# Why a forbidden Raman channel is dark

Light falls along the threefold axis $z$ of a free-standing MoS₂ monolayer and is collected along the same axis. The labels $\sigma^\pm$ give the sense in which the field turns about this fixed axis, not the helicity. In a bond-polarisability model, the scattering amplitude is a sum over Mo–S bonds. Each arrow below is the complex contribution of one pair of bonds, above and below Mo, that coincide in the top view.

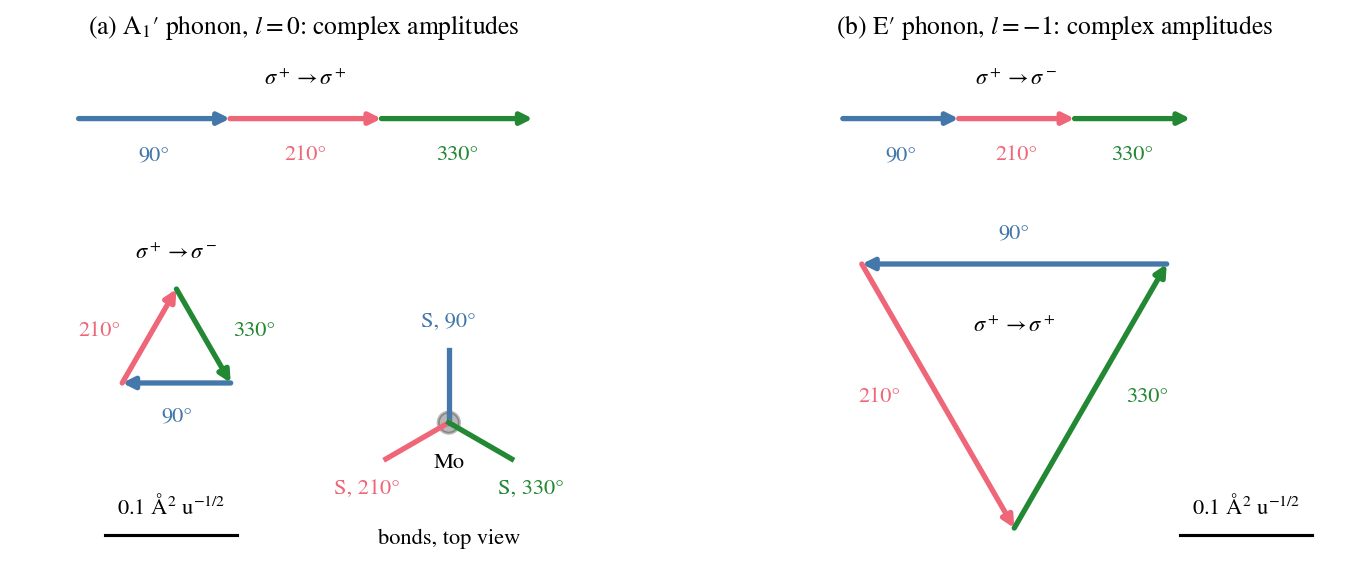

In each panel, one channel places its three arrows in a row and the other closes them into a triangle. The triangle is the dark channel, and its bonds are by no means inactive. In panel (b), which shows one of the two circular E′ partners, measure one side of the triangle and one arrow of the row above it against the scale bar, then square their ratio. If the bond pairs scattered independently, this phonon would be created more than six times as often in the channel where it is absent as in the one where it appears.

What matters is how far the arrow turns from one bond direction to the next. Let the light's spin about $z$ change from $s$ to $t$ (each $\pm1$), and let the phonon created have pseudo-angular momentum $l$, so that rotating it by $\varphi$ multiplies it by $e^{-il\varphi}$. Moving on to the next bond, 120° further round, then turns the arrow by

$$
m\times120^\circ,\qquad m=s-t-l .
$$

The arrows line up only if $m$ is a multiple of 3. Follow blue, red, green around the two triangles: they circulate in opposite senses. One has $m=1$, the other $m=2$, and a turn of 240° is a turn of −120°. The two rows also differ, though they look alike. For A₁′ the arrow does not turn at all ($m=0$); for E′ it makes a full turn at each step ($m=3$), and the lattice takes up the difference in angular momentum.

The same count disposes of the other circular E′ partner, $l=+1$. With $\sigma^+$ incident it has $m=-1$ when the spin is kept and $m=1$ when it is reversed. Both sums close, so this light creates only the partner drawn.

The arrow lengths depend on illustrative, unfitted bond parameters; the closing of the triangles depends only on the threefold axis. The lengths do matter once that axis is lost. Suppose a distortion makes one bond pair's arrows in the dark channels a tenth longer and changes nothing else. Each triangle then fails to close by a tenth of a side, to be compared with the whole row in the same panel. For A₁′, side over row is about 0.24, so the leak in intensity is $(0.024)^2\approx0.06\,\%$. For E′ the ratio is about 0.88, and both partners leak: reversing the phonon's rotation reverses the turn of the spin-kept arrows but not their length. Their intensities add to $2\times(0.088)^2\approx1.5\,\%$. For equal fractional damage, the darkness of the E′ channel is the more fragile, because larger contributions have to cancel.